# How does the step count change error growth in a tail-current simulation?

A simulation follows the tail current $I(t)$ of a model silicon bipolar power switch from 1 ns to 10000 ns. The model is $dI/dt=-I/\tau$, with carrier lifetime $\tau$. The times form a geometric grid of $N$ steps,

$$t_n=t_0r^n,\qquad r=(t_N/t_0)^{1/N}.$$

The steps $h_n=t_n-t_{n-1}$ then have the constant ratio $h_n/h_{n-1}=r$.

**The question:** the baseline has $N=$ 12. What happens to a small error made in the first step if $N$ is changed to 16, 10 or 8?

## Build the tool

BDF2 puts a parabola through the last three values and sets its slope at $t_n$ equal to the right-hand side $f_n$ of the differential equation:

$$\frac{1+2r}{1+r}\,I_n-(1+r)\,I_{n-1}+\frac{r^2}{1+r}\,I_{n-2}=h_nf_n .$$

Compare two runs with the same $I_0$, whose values $I_1$ differ by $\delta$. Because the model is linear, their difference $e_n$ obeys the same formula, with $e_0=0$ and $e_1=\delta$. First take the limit $\tau\to\infty$, so that the right-hand side is zero.

**Stop and predict.** The three coefficients add up to zero. What does this say about the increments $d_n=e_n-e_{n-1}$?

They obey a one-term rule:

$$d_n=z\,d_{n-1},\qquad z=\frac{r^2}{1+2r}.$$

Trying $e_n\propto w^n$ gives the roots $w=1$ and $w=z$. The first belongs to a constant solution, and the second is the parasitic root.

Zero-stability at constant $r$ means that $e_n$ stays bounded for any number of steps when the right-hand side is zero. This requires $z<1$, or $r^2-2r-1<0$, hence

$$r<r_c=1+\sqrt2 ,$$

which is 2.414. At $r=r_c$ the two roots coincide, every increment equals $\delta$, and $e_n$ grows linearly. The bound therefore excludes equality.

## Predict by reasoning

On this grid, $r<r_c$ means $N>\ln(t_N/t_0)/\ln r_c$, which is 10.4. The smallest zero-stable step count is 11.

After the first step, $N-1$ factors of $z$ act, so the last increment is

$$D=\frac{d_N}{\delta}=z^{N-1}.$$

**Stop and predict.** For each change, does $D$ rise or fall? Does it cross 1?

- **From 12 to 16 steps.** The ratio $r$ falls, and so does $z$, since $dz/dr=2r(1+r)/(1+2r)^2>0$. More factors of a smaller number below 1 act, so $D$ falls.
- **From 12 to 10 steps.** The ratio crosses $r_c$. Now $z>1$, and $D$ rises above 1.
- **From 12 to 8 steps.** Again $D$ rises above 1. Compared with 10 steps, each factor is larger but there are fewer of them, so a size estimate is needed.

For that estimate, expand $\ln z=2\ln r-\ln(1+2r)$ about $r_c$, where it vanishes. Its slope there is $2/r_c-2/r_c^2=6\sqrt2-8$. Thus

$$D_{\rm est}=\exp\!\left[(N-1)(6\sqrt2-8)(r-r_c)\right].$$

**Stop and predict.** Is this estimate too high or too low?

The second derivative of $\ln z$ is $-2/r^2+4/(1+2r)^2$. It is negative because $(1+2r)^2>2r^2$. The tangent lies above the curve, so the estimate is too high on both sides of $r_c$.

## Check by calculation

| $N$ | $r$ | $z$ | $D_{\rm est}$ | $D=z^{N-1}$ |
|---|---|---|---|---|
| 16 | 1.78 | 0.694 | 0.00976 | 0.00417 |
| 12 (baseline) | 2.15 | 0.874 | 0.250 | 0.228 |
| 10 | 2.51 | 1.05 | 1.53 | 1.52 |
| 8 | 3.16 | 1.37 | 12.7 | 8.84 |

The signs agree with the predictions. Relative to the baseline, $D$ is multiplied by 0.0183 for 16 steps, by 6.65 for 10 steps and by 38.7 for 8 steps. In the last case the larger factors outweigh their smaller number.

Step count $N$ is varied from 8 to 16 in the figure, with the time range fixed at 1 ns to 10000 ns and $\tau\to\infty$; the curves continue the formulas between whole numbers of steps. Both $D$ and $D_{\rm est}$ fall as $N$ grows and cross 1 together where $r=r_c$. The estimate touches $D$ there and lies above it on both sides.

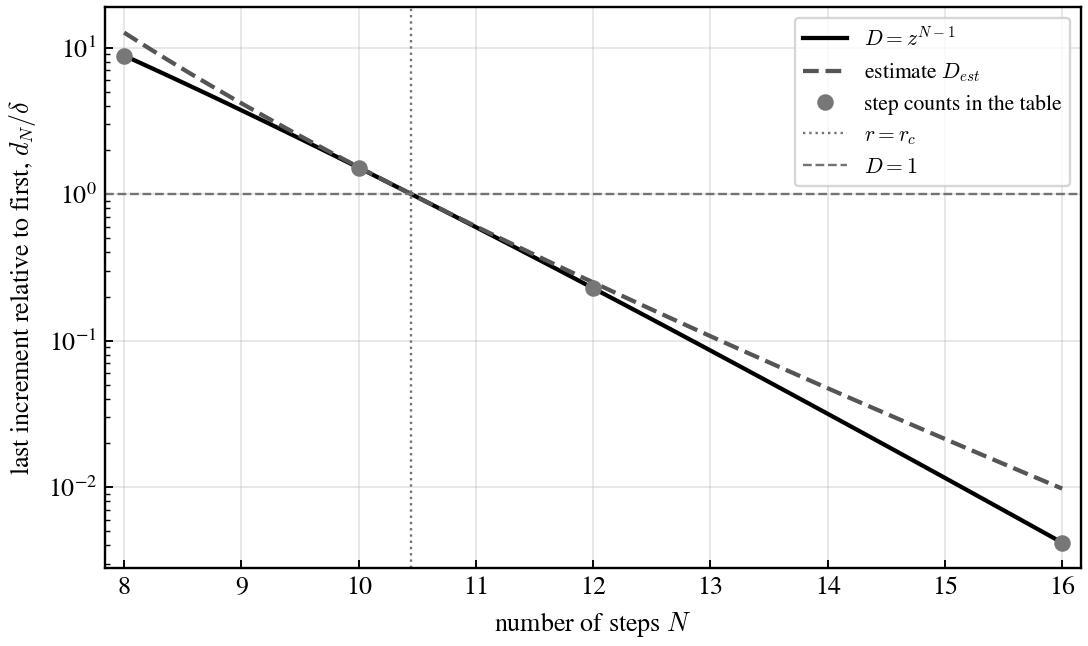

## One more change: a finite lifetime

Keep 10 steps, but replace $\tau\to\infty$ by an assumed lifetime of 10000 ns. The increments now obey

$$\frac{1+2r}{1+r}\,d_n=\frac{r^2}{1+r}\,d_{n-1}-\frac{h_n}{\tau}\,e_n .$$

**Stop and predict.** Does the final error $e_N$ rise or fall?

While $e_n/\delta$ is positive, the new term lowers each $d_n/\delta$, so the final error falls. Without decay, summing the increments gives

$$\frac{e_N}{\delta}=\frac{z^N-1}{z-1},$$

which is 12.4. Solving the recurrence with the finite lifetime gives 5.52, and $e_n/\delta$ is positive at every step from the first onward.

Recombination thus reduces the absolute error in this finite run. It does not move the zero-stability bound, which is defined with the right-hand side set to zero: sustained growth at a constant step ratio is zero-stable for $r<1+\sqrt2$.